# Double-pass cylindrical mirror analyser on Au 4f

## Problem

Mg Kα light excites Au 4f electrons in a gold contact film. Assumed model values are photon energy $h\nu=$ 1250 eV, binding energy $E_B=$ 85 eV from the Fermi level, and analyser work function $\phi_A=$ 4.5 eV.

Film and analyser ground share a Fermi level. Electrons reach spherical grids, concentric with a point source on the axis, along radial paths. The grids retard them to pass energy $E_p=$ 50 eV. Two identical mirror stages follow in series, with radii $r_1=$ 50 mm and $r_2=$ 120 mm. The exit stop passes rays crossing the axis within $\pm w/2$ of the nominal focus, $w=$ 2 mm. There is no intermediate stop.

Find the retarding voltage, the second-order focus, the outer-cylinder voltage and the energy window.

**Premises.** Non-relativistic motion in the mirrors; no field for $r<r_1$; logarithmic potential between the cylinders; equal work functions of all analyser electrodes. The outer cylinder is at $-V$ relative to the inner one, with $V>0$ and $e>0$. The angle $t$ to the axis is in radians in derivatives.

## Solution

**1. Retardation.**

$$E_k=h\nu-E_B-\phi_A,\qquad V_R=(E_k-E_p)/e$$

$E_k=$ 1160.5 eV, so the inner cylinder is at $-V_R$ relative to ground, with $V_R=$ 1110.5 V.

**2. Flight length of one stage.** For kinetic energy $E$ inside the inner cylinder, define

$$K=\frac{E}{eV}\ln\frac{r_2}{r_1}.$$

Axial speed is $v\cos t$. Energy conservation gives radial speed $v\sqrt{\sin^2t-\ln(r/r_1)/K}$, so the turning radius is $r_m=r_1e^{K\sin^2t}$. The field-free parts add $2r_1\cot t$:

$$L=2r_1\cot t+2\cos t\int_{r_1}^{r_m}\frac{dr}{\sqrt{\sin^2t-\ln(r/r_1)/K}}$$

Substitute $u^2=K\sin^2t-\ln(r/r_1)$:

$$\ell=\frac{L}{r_1}=2\cot t+4\sqrt K\cos t\,e^{K\sin^2t}\int_0^{\sqrt K\sin t}e^{-u^2}du$$

**3. Second-order focus.** Let $s=\sin t$, $c=\cos t$, $x=\sqrt K\,s$, $P=x\,e^{x^2}\int_0^x e^{-u^2}du$. Then

$$P'=\frac cs\left[P+x^2(1+2P)\right]$$

$$\ell'=-\frac2{s^2}-4P+4Kc^2(1+2P)$$

$$\ell''=\frac{4c}{s^3}+4(2Kc^2-1)P'-8Ksc(1+2P)$$

Setting $\ell'=0$ gives $(2Kc^2-1)(1+2P)=c^2/s^2$. Inserted in $\ell''=0$:

$$\frac3{2s^2}=\frac{2Kc^2}{2Kc^2-1}\;\Rightarrow\;K=\frac3{2c^2(1+2c^2)}$$

$$1+2P=\frac{c^2(1+2c^2)}{2s^4},\qquad x^2=\frac{3\tan^2t}{2(1+2c^2)}$$

For $0<t<\pi/2$ the left side of the $P$ equation rises and the right side falls, so there is one root:

- $t=$ 42.3°, $K=$ 1.31
- $L=$ 6.13 $r_1=$ 306 mm per stage

**4. Outer voltage.** With $E=E_p$,

$$V=\frac{E_p}{eK}\ln\frac{r_2}{r_1}$$

$V=$ 33.4 V. The turning radius, 90.5 mm, lies inside $r_2$.

**5. Dispersion.** At fixed $V$ and $t$, $K\propto E$:

$$D=E\frac{\partial L}{\partial E}=r_1\left[\left(\tfrac12+Ks^2\right)(\ell-2\cot t)+K\sin2t\right]$$

$D=$ 5.60 $r_1=$ 280 mm.

**6. Energy window.** The mirror reverses the radial velocity, so the ray crosses the axis at the same angle $t$ and the second stage repeats the shift. To first order in $\delta E$,

$$\delta z=2D\,\frac{\delta E}{E_p}$$

Setting $|\delta z|\le w/2$ gives the full window for rays at the focus angle:

$$\Delta E=\frac{E_p\,w}{2D}$$

**$\Delta E=$ 0.178 eV.**

Angle $t$ is varied for rays of energy $E_p$ and $E_p\pm\Delta E/2$, and the plotted quantity is their axial shift after both stages, with $V=$ 33.4 V, $r_1=$ 50 mm and $r_2=$ 120 mm held fixed. At the focus angle the curve for $E_p$ is flat at zero shift, and the other two reach the stop limits $\pm w/2$. Well away from this angle, all three curves bend towards positive shifts at smaller $t$ and negative shifts at larger $t$.

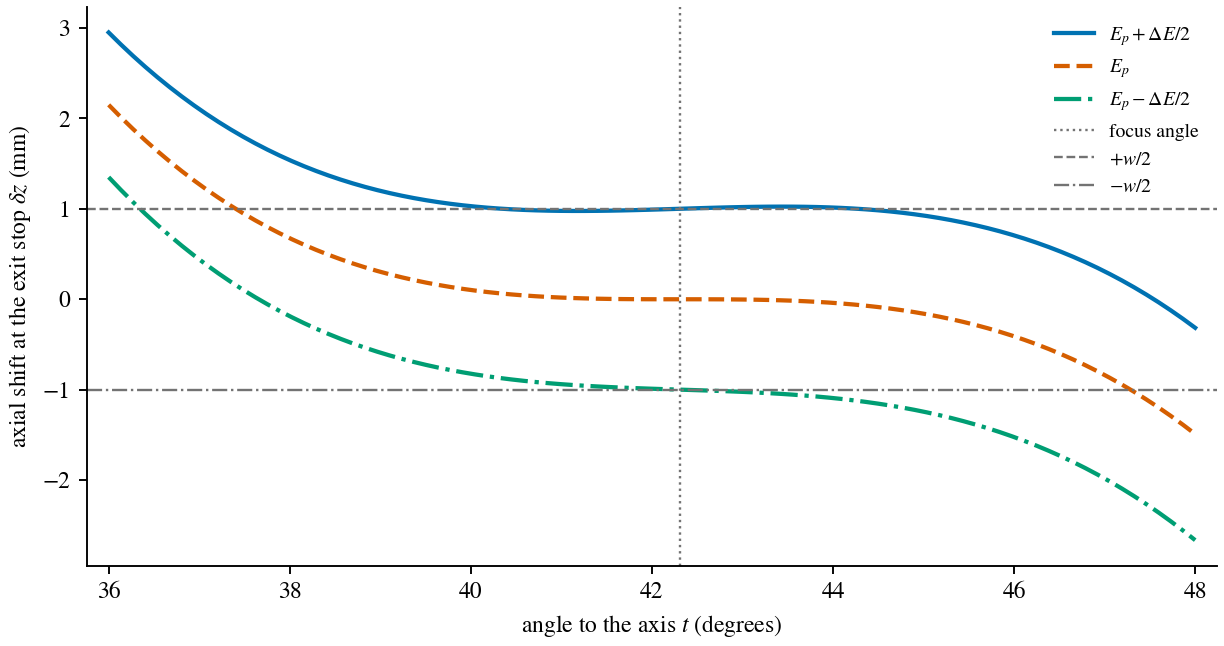

